1. Premises and conventions

I derive the Fermi-contact coupling between two nuclei in coupled Hartree-Fock (CHF) theory and locate its poles. I then evaluate it for the Hubbard dimer and set it against the full diagonalisation of the same Hamiltonian. I use SI units and four premises.

Premise 1. The nuclei are fixed at positions R_N. The electrons have a real, nonrelativistic, spin-free Hamiltonian H₀, represented in a finite basis of real orbitals that does not depend on the nuclear moments.

Premise 2. The nuclear moments m_N = γ_N ħ I_N enter as classical parameters, and of their interactions with the electrons I keep the contact term,

V = (2/3) μ₀ g μ_B Σ_N Σ_k δ(r_k − R_N) s_k·m_N.   (1)

Here s_k is the spin of electron k in units of ħ, and g is the magnitude of the free-electron g factor, so that the electron moment is −g μ_B s_k.

Premise 3. The unperturbed state is a singlet. A common rotation of all the m_N can be undone by a rotation of all electron spins, which leaves H₀ and a singlet unchanged. The part of the energy that is bilinear in m₁ and m₂ is therefore a scalar, K m₁·m₂, and this defines the reduced coupling K. Writing the same term as 2πħ J I₁·I₂ defines the coupling J in hertz. Since K is a scalar, I may put both moments along z, and from here on m_N means the z component:

K = ∂²E/∂m₁∂m₂ at m₁ = m₂ = 0,   J = ħ γ₁ γ₂ K/(2π).   (2)

Positive K thus favours antiparallel moments. With s_z = ±1/2, the perturbation (1) becomes

V = C Σ_N m_N [n↑(R_N) − n↓(R_N)],   C = μ₀ g μ_B/3,   (3)

where n↑(r) and n↓(r) are the density operators of the two spins.

Premise 4. In the Hartree-Fock treatment the reference is a closed-shell restricted (RHF) determinant with real canonical orbitals φ_p and orbital energies ε_p. The CHF coupling is (2), evaluated with the energy of the stationary determinant that goes over continuously into this reference as the moments go to zero.

The indices i, j label occupied orbitals, a, b empty ones, and p, q, r, s any orbital. Two-electron integrals are in charge-cloud order: (pq|rs) is the Coulomb energy between the distributions φ_p φ_q and φ_r φ_s.

2. The energy of a spin-polarised determinant to second order

I first decide which orbital rotations respond to V. The operator (3) is real, conserves S_z, and changes sign when ↑ and ↓ are interchanged. The unperturbed energy is invariant under complex conjugation, under spin rotations about z, and under that interchange. Its second-order expansion about the RHF determinant therefore has no cross terms between real and imaginary rotations, between spin-conserving and spin-flipping rotations, or between rotations that are even and odd under the interchange. The term of ⟨V⟩ that is linear in the rotations involves the real, spin-conserving, odd ones, which I call triplet rotations. The first-order equations for the other classes are homogeneous, and I solve them by setting those amplitudes to zero.

A real determinant with spin density matrices P↑ and P↓, and P = P↑ + P↓, has the unperturbed energy

E = Σ h_pq P_pq + ½ Σ (pq|rs) [P_pq P_rs − Σ_τ Pτ_ps Pτ_rq],   (4)

where h is the one-electron part of H₀, τ runs over ↑ and ↓, and the other sums run over all orbital indices. In the reference both spin density matrices equal the projector P⁰ on the occupied orbitals. The derivative of (4) with respect to either of them is then the Fock matrix, which is diagonal in the canonical orbitals:

F_pq = h_pq + Σ_i [2(pq|ii) − (pi|iq)] = ε_p δ_pq.   (5)

Because (4) is quadratic in the density matrices, its Taylor series in δPτ = Pτ − P⁰ stops at the second term. With δP = δP↑ + δP↓,

E − E_RHF = Σ_τ tr(F δPτ) + ½ Σ (pq|rs) [δP_pq δP_rs − Σ_τ δPτ_ps δPτ_rq].   (6)

I generate a triplet rotation with a real antisymmetric matrix G whose nonzero elements are G_ai = x_ai and G_ia = −x_ai, and I turn the two spins in opposite senses:

P↑ = exp(G) P⁰ exp(−G),   P↓ = exp(−G) P⁰ exp(G).

Both matrices remain projectors of the same rank, so they describe a determinant for every x. Expanding the exponentials gives

δPτ = ±L + ½[G, L] + O(x³),   L = [G, P⁰],   (7)

with the upper sign for ↑. The first-order matrix L has the elements L_ai = L_ia = x_ai and vanishes in the occupied and empty diagonal blocks. The second-order matrix ½[G, L] has the elements Σ_i x_ai x_bi in the empty block (a, b) and −Σ_a x_ai x_aj in the occupied block (i, j).

I now take the three terms of (6) in turn. In the Fock term L drops out, because F is diagonal and L has no diagonal elements. The second-order matrix contributes Σ (ε_a − ε_i) x_ai² for each spin, so the Fock term is

2 Σ (ε_a − ε_i) x_ai².

In the Coulomb term the first-order changes of the two spins cancel. Thus δP is of second order, and this term is of fourth order in x.

In the exchange term each spin contributes −½ Σ (pq|rs) L_ps L_rq. The pair (p, s) can be (a, i) or (i, a), and the pair (r, q) can be (b, j) or (j, b). The four combinations give the integrals (aj|bi), (ab|ji), (ij|ba) and (ib|ja), which are equal in pairs for real orbitals. The two spins together give

−2 Σ x_ai x_bj [(ab|ij) + (aj|bi)].

Collecting the terms, and treating the x_ai as the components of one vector x, I have

E = E_RHF + 2 x·Mx + higher orders,   M = A + B,   (8)

with the triplet matrices

A(ai,bj) = (ε_a − ε_i) δ_ab δ_ij − (ab|ij),   B(ai,bj) = −(aj|bi).   (9)

Equation (9) fixes my sign convention for B: it is the one in which the real rotations are governed by A + B. Both matrices are real and symmetric.

It remains to evaluate the perturbation. By (7), P↑ − P↓ = 2L + O(x³). The spin density at nucleus N is therefore 2 Σ L_pq φ_p(R_N) φ_q(R_N), in which each amplitude x_ai occurs twice. Hence

⟨V⟩ = 4C Σ_N m_N v_N·x + O(m x³),   v_N(ai) = φ_a(R_N) φ_i(R_N).   (10)

3. The coupled response and its pole

The sum of (8) and (10) is stationary with respect to x when

M x = −C (m₁v₁ + m₂v₂).   (11)

These are the CHF equations. If M is nonsingular they have one solution, linear in the moments. Inserting it, I find that the term (10) is −2 times the term 2 x·Mx, so the second-order energy is

E⁽²⁾ = −2C² (m₁v₁ + m₂v₂)·M⁻¹(m₁v₁ + m₂v₂).

Since M is symmetric, the product m₁m₂ occurs twice with the same coefficient, and (2) gives

K_CHF = −4C² v₁·M⁻¹v₂.   (12)

Let M have eigenvalues η_k and orthonormal eigenvectors e_k. Then

K_CHF = −4C² Σ_k (v₁·e_k)(v₂·e_k)/η_k.   (13)

The same eigenvalues decide the stability of the reference. By (8), a small rotation x = θ e_k changes the unperturbed energy by 2η_k θ². If all η_k are positive, the RHF determinant is a local minimum against triplet rotations. If one is negative, there are unrestricted (UHF) determinants of lower energy arbitrarily close to it, and this is the triplet instability.

Now let the Hamiltonian and the reference depend smoothly on a parameter y. Suppose that the lowest eigenvalue η₁ is nondegenerate and crosses zero at y₀ with nonzero slope η′, and that v₁·e₁ and v₂·e₁ are both nonzero there. The other terms of (13) stay bounded near y₀, so

K_CHF = −4C² (v₁·e₁)(v₂·e₁)/[η′(y − y₀)] + bounded terms.   (14)

Under these conditions the CHF contact coupling has a simple pole at the onset of the instability and changes sign across it.

With one occupied orbital i and one empty orbital a, the matrices are numbers. Equations (9) and (12) reduce to

M = ε_a − ε_i − (ii|aa) − (ia|ia),   K_CHF = −4C² v₁v₂/M.   (15)

4. The Hubbard dimer

My model has two electrons in two real orthonormal site orbitals χ₁ and χ₂, one on each nucleus. The one-electron matrix has zero diagonal elements and the off-diagonal element −t, with t > 0. The on-site two-electron integrals equal U ≥ 0, and all other two-electron integrals of the site basis are zero. In terms of creation operators and occupation numbers,

H₀ = −t Σ_τ (c†_1τ c_2τ + c†_2τ c_1τ) + U (n_1↑ n_1↓ + n_2↑ n_2↓).   (16)

I assume that each site orbital has the amplitude √ρ at its own nucleus and vanishes at the other, with ρ independent of U. The perturbation (3) is then

V = Cρ (m₁σ₁ + m₂σ₂),   σ_N = n_N↑ − n_N↓.

For one ↑ and one ↓ electron σ₁ + σ₂ = 0, so in this sector

V = λσ₁,   λ = Cρ (m₁ − m₂).   (17)

The energy depends on the moments through λ, and the chain rule turns (2) into

K = −C²ρ² d²E/dλ² at λ = 0.   (18)

For the reference I doubly occupy the bonding orbital, and the antibonding orbital is empty:

φ_i = (χ₁ + χ₂)/√2,   φ_a = (χ₁ − χ₂)/√2.

These have opposite parity under exchange of the sites, so F_ia = 0 and they are canonical. Their one-electron energies are h_ii = −t and h_aa = t. Each of the integrals (ii|ii), (ii|aa) and (ia|ia) receives U/4 from each site, so all three equal U/2. Equations (4) and (5) give

E_RHF = −2t + U/2,
ε_i = −t + 2(U/2) − U/2 = −t + U/2,
ε_a = t + 2(U/2) − U/2 = t + U/2.

The orbital gap is thus 2t for every U, and (9) gives

A = 2t − U/2,   B = −U/2,   M = 2t − U.   (19)

The contact factors in (10) are v₁ = ρ/2 and v₂ = −ρ/2, the minus sign coming from the node of φ_a. Substituting into (15), I obtain

K_CHF = C²ρ²/(2t − U) = K₀/(1 − U/(2t)),   K₀ = C²ρ²/(2t).   (20)

The coupling starts at K₀, tends to +∞ as U approaches 2t from below, and returns from −∞ above 2t. The orbital gap does not close at the pole. The zero of M is produced by the two integrals in (15), each of which subtracts U/2.

5. The pole is the RHF-UHF branch point

To see which solutions meet at U = 2t, I drop the expansion in x. The general real determinant with one ↑ and one ↓ electron has the orbitals

ψ_τ = cos x_τ φ_i + sin x_τ φ_a.

The electron of spin τ has the site populations (1 + sin 2x_τ)/2 and (1 − sin 2x_τ)/2, and its hopping energy is −t cos 2x_τ. In a determinant of this form the expectation value of n_N↑ n_N↓ is the product of the two populations. Adding the hopping energy, the repulsion and (17), I find

E = −t (cos 2x↑ + cos 2x↓) + (U/2)(1 + sin 2x↑ sin 2x↓) + (λ/2)(sin 2x↑ − sin 2x↓).   (21)

For given populations the positive cosines give the lower energy, and they include the reference, so I keep them. I put sin 2x↑ = ζ + ξ and sin 2x↓ = ζ − ξ. Then ξ = ⟨σ₁⟩ = −⟨σ₂⟩ is the spin polarisation, ζ is the charge moved to site 1, and

E = −t √(1 − (ζ + ξ)²) − t √(1 − (ζ − ξ)²) + (U/2)(1 + ζ² − ξ²) + λξ.

At fixed ξ this function is even in ζ. It is also strictly convex in ζ, because each of the first two terms is strictly convex and U ≥ 0. Its minimum is therefore at ζ = 0, which leaves

E(ξ) = −2t √(1 − ξ²) + (U/2)(1 − ξ²) + λξ.   (22)

The stationarity condition and the curvature κ = ∂²E/∂ξ² are

2tξ/√(1 − ξ²) − Uξ + λ = 0,   κ = 2t (1 − ξ²)^(−3/2) − U.   (23)

Along a branch of stationary points dE/dλ = ξ, since the implicit dependence through ξ drops out. Differentiating the first of equations (23) gives dξ/dλ = −1/κ wherever κ ≠ 0. Hence d²E/dλ² = −1/κ, and (18) becomes

K = C²ρ²/κ.   (24)

At λ = 0 the point ξ = 0 is stationary for every U, with κ = 2t − U. This reproduces (20) without use of the matrix M. For U > 2t the point is a local maximum along ξ. The induced polarisation ξ = −λ/(2t − U) then has the same sign as λ, and the second-order energy −λ²/[2(2t − U)] is positive. The negative K_CHF above the pole is the response of this maximum.

The other solutions at λ = 0 require √(1 − ξ²) = 2t/U. They are distinct from the reference for U > 2t, where they form the UHF pair

ξ = ±ξ₀,   ξ₀ = √(1 − 4t²/U²),   E_UHF = −2t²/U.   (25)

Their energy lies below that of the reference by

E_RHF − E_UHF = (U − 2t)²/(2U).

Both ξ₀ and this difference vanish as U approaches 2t from above. The UHF pair therefore branches off the RHF solution at the very value of U at which (20) has its pole.

On either UHF branch, (23) gives κ = U³/(4t²) − U, so that (24) yields

K_UHF = 4t²C²ρ²/[U(U² − 4t²)]   for U > 2t.   (26)

These determinants are not singlets, so the isotropy argument of Premise 3 does not apply to them, and (26) denotes the mixed derivative for moments along the axis of polarisation. It is positive, and near the branch point it behaves as C²ρ²/[2(U − 2t)]. Following a UHF branch thus removes the change of sign and leaves a divergence. Moreover, the two branches have the first-order energies ±ξ₀λ. The lower of the two contains the term −ξ₀|λ|, so the minimum of (22) has a cusp at λ = 0 and no second derivative there.

To treat the branch point itself I expand (22) in ξ:

E(ξ) = E_RHF + λξ + (2t − U) ξ²/2 + t ξ⁴/4 + O(ξ⁶).   (27)

To this order the stationarity condition is (2t − U)ξ + tξ³ = −λ. Evaluated at the linear solution, the ratio of the cubic to the linear term has the magnitude

r = tλ²/|2t − U|³.   (28)

The expansion (27) requires |ξ| ≪ 1. Linear response therefore describes a finite λ under the two conditions |λ| ≪ |2t − U| and r ≪ 1, and the allowed range of λ shrinks to zero at the pole. At U = 2t the leading solution is ξ = −(λ/t)^(1/3), with the real cube root, and the energy changes by −(3/4) t |λ/t|^(4/3). The polarisation and the energy stay finite. What diverges is the second derivative of this 4/3 power at λ = 0.

6. Full diagonalisation of the same model

I now solve (16) and (17) without restricting the state to a determinant. Let |NN′⟩ = c†_N↑ c†_N′↓ |0⟩, with the ↑ electron on site N and the ↓ electron on site N′. The four states with S_z = 0 can be combined into

|S⟩ = (|12⟩ + |21⟩)/√2,   the covalent singlet,
|T⟩ = (|12⟩ − |21⟩)/√2,   the triplet,
|D₊⟩ = (|11⟩ + |22⟩)/√2 and |D₋⟩ = (|11⟩ − |22⟩)/√2,   the ionic singlets.

Hopping takes each of |12⟩ and |21⟩ to −t(|11⟩ + |22⟩), and each of |11⟩ and |22⟩ to −t(|12⟩ + |21⟩). The repulsion acts on the doubly occupied states. Therefore

H₀|S⟩ = −2t|D₊⟩,   H₀|D₊⟩ = −2t|S⟩ + U|D₊⟩,
H₀|T⟩ = 0,   H₀|D₋⟩ = U|D₋⟩.   (29)

The block of |S⟩ and |D₊⟩ has the secular equation E(E − U) = 4t². With Q = √(U² + 16t²) its roots are (U ± Q)/2. The lower root E₀ is negative, so it lies below the triplet at zero and below |D₋⟩, and it belongs to a nondegenerate singlet ground state. The singlet-triplet gap is

Δ = −E₀ = (√(U² + 16t²) − U)/2 = 8t²/(Q + U).   (30)

The last form shows that Δ > 0 for every finite U ≥ 0. The triplet components with S_z = ±1 also lie at zero energy, so for sufficiently small moments the ground state stays in the sector S_z = 0. Putting E = −Δ in the secular equation gives a relation that I need twice:

Δ² = 4t² − UΔ.   (31)

I write the ground state as cos α |S⟩ + sin α |D₊⟩. The |S⟩ component of the eigenvalue equation is −2t sin α = −Δ cos α, so tan α = Δ/(2t). Using (31) to eliminate 4t², I get the covalent weight

cos²α = 4t²/(4t² + Δ²) = (Δ + U)/(2Δ + U) = (Q + U)/(2Q).   (32)

The operator σ₁ gives +1 on |12⟩, −1 on |21⟩ and zero on the doubly occupied states. Hence σ₁|S⟩ = |T⟩ and σ₁|D₊⟩ = 0. The perturbation has no expectation value in the ground state and connects it to one excited state, |T⟩, with the matrix element λ cos α. Nondegenerate Rayleigh-Schrödinger theory, which applies for |λ| ≪ Δ, gives

E⁽²⁾ = −λ² cos²α/Δ.

With (18), (30) and (32) the coupling of the fully diagonalised model is

K_full = 2C²ρ² cos²α/Δ = C²ρ² (Q + U)²/(8t²Q).   (33)

This is positive and finite for every finite U ≥ 0. At U = 2t, where K_CHF diverges, Q = 2√5 t, and so

Δ = (√5 − 1) t,   K_full = (1 + 3/√5) K₀.

The Hamiltonian (16) thus has neither a level crossing nor a singular response at U = 2t. Both treatments use the same H₀ and the same V, so the pole is produced by the restriction to a single determinant, and the negative sign beyond it by following the unstable RHF solution.

7. How the two results separate

Expanding (20) and (33) in u = U/t, I find

K_CHF/K₀ = 1 + u/2 + u²/4 + O(u³),
K_full/K₀ = 1 + u/2 + 3u²/32 + O(u³).   (34)

The two agree through first order in U and differ at second order by 5u²/32.

For a comparison at finite U I introduce w = (Q + U)/(4t), which equals 1 at U = 0 and increases with U. From Q² − U² = 16t² it follows that (Q − U)/(4t) = 1/w. Therefore U = 2t(w − 1/w), Q = 2t(w + 1/w) and Δ = 2t/w. The reciprocal couplings become

K₀/K_full = (w² + 1)/(2w³),   K₀/K_CHF = 1 − w + 1/w.

The first expression decreases with w, so K_full rises monotonically with U while Δ falls. The difference of the two expressions factorises:

K₀/K_full − K₀/K_CHF = (2w⁴ − 2w³ − w² + 1)/(2w³) = (w − 1)² (2w² + 2w + 1)/(2w³).   (35)

The right side is positive for w > 1. For 0 < U < 2t both couplings are positive, and (35) then implies K_CHF > K_full. CHF therefore overestimates the coupling of the dimer throughout the interacting part of its stable range, and it has the wrong sign for all U > 2t.

The CHF and fully diagonalised couplings, plotted as K₀/K against U/t at fixed t and ρ, start with the same value and slope and then separate: the full result stays positive, while the CHF line falls through zero, which is the pole of K, at U = 2t. The curve for the stable determinant coincides with the CHF line up to that point and follows the UHF result (26) beyond it. It avoids the change of sign but still touches zero, and it then rises while the full result continues to fall.

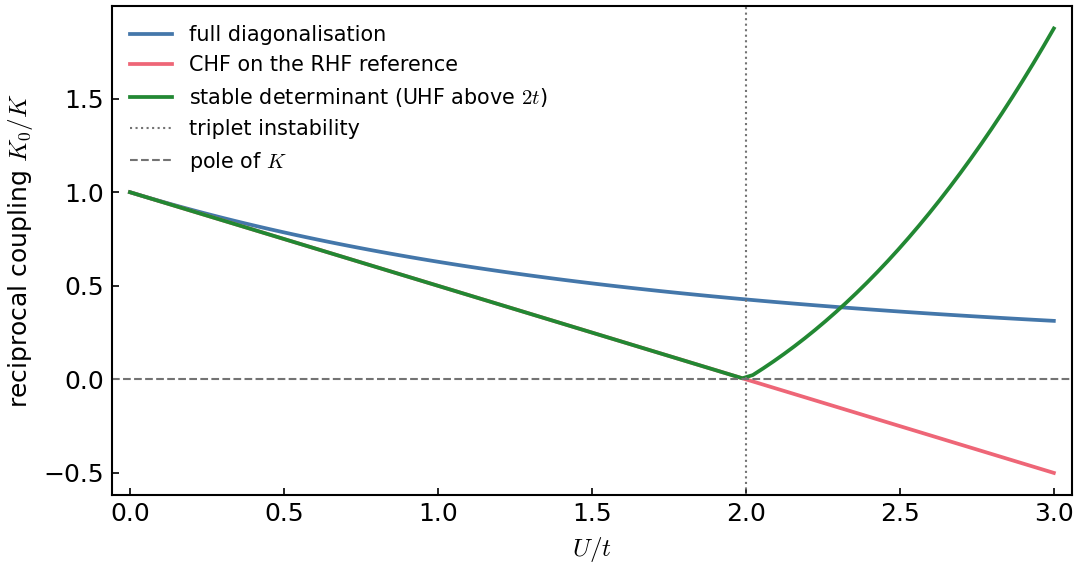

I can also trace the pole to an excitation energy. The linearised time-dependent Hartree-Fock equations for a triplet mode of energy Ω, with excitation and de-excitation amplitudes X and Y, read in the convention (9)

AX + BY = ΩX,   BX + AY = −ΩY.

Their sum is (A + B)(X + Y) = Ω(X − Y), and their difference is (A − B)(X − Y) = Ω(X + Y). For the dimer, (19) gives A − B = 2t, and so

Ω² = (A − B)(A + B) = 4t² − 2tU,   K_CHF = 2tC²ρ²/Ω².   (36)

The Hartree-Fock triplet energy vanishes at U = 2t and is imaginary beyond it. Comparison with (31) shows how this comes about: the equation for Ω² is the equation for Δ² with the Δ on its right side frozen at the noninteracting value 2t. In (31) the subtracted term UΔ is proportional to the gap itself, so Δ = 0 would require t = 0. In (36) the subtracted term grows linearly with U and cancels 4t² at U = 2t.

8. Numerical illustration

I take a model dimer with an assumed hopping energy t = 2 eV, an assumed contact density ρ = 2 Å⁻³, and two like nuclei of spin 1/2 with an assumed γ/(2π) = 40 MHz/T. I vary U/t from 0 to 4 at fixed t and ρ. All the numbers below belong to this model.

Equations (3), (20) and (2) give Cρ = 15.6 T and K₀ = 3.78 × 10²⁰ T²/J, which corresponds to J₀ = 400.4 Hz. The pole lies at U = 4 eV. In the table M comes from (19) and Δ from (30). The couplings come from (20), (33) and (26), each converted to hertz with (2).

U/t | M/t | Δ/t | J_CHF (Hz) | J_full (Hz) | J_UHF (Hz)
0 | 2 | 2 | 400.4 | 400.4 | no branch
1 | 1 | 1.562 | 800.7 | 637.1 | no branch
1.5 | 0.5 | 1.386 | 1601.4 | 780.6 | no branch
1.9 | 0.1 | 1.264 | 8007.1 | 905.2 | no branch
2 | 0 | 1.236 | pole | 937.5 | pole
2.1 | -0.1 | 1.209 | -8007.1 | 970.2 | 3719.9
3 | −1 | 1.000 | -800.7 | 1281.1 | 213.5
4 | −2 | 0.828 | -400.4 | 1650.0 | 66.7

For antiparallel nuclear spins |m₁ − m₂| = γħ, so |λ| = 2.57 × 10⁻⁶ eV. In the two rows on either side of the pole, |λ|/|2t − U| is then 1.3 × 10⁻⁵ and the ratio (28) is r = 1.7 × 10⁻⁹. Both are much smaller than 1, so the CHF entries in those rows lie within the range of linear response.

On the stable side, J_CHF/J_full is 1.26 at U = t. It reaches 2 at U/t = 1.48, where M is still positive, and it is 8.85 at U/t = 1.9. Between U/t = 1.9 and 2.1 the CHF coupling passes through its pole and reverses its sign, while J_full rises by 7.2 percent. At the pole itself the singlet-triplet gap is 2.47 eV. At the end of the range, U = 4t, the restricted determinant gives J_CHF = −J₀ and a UHF branch gives J₀/6, whereas the full diagonalisation gives 4.12 J₀ with a gap of 1.66 eV.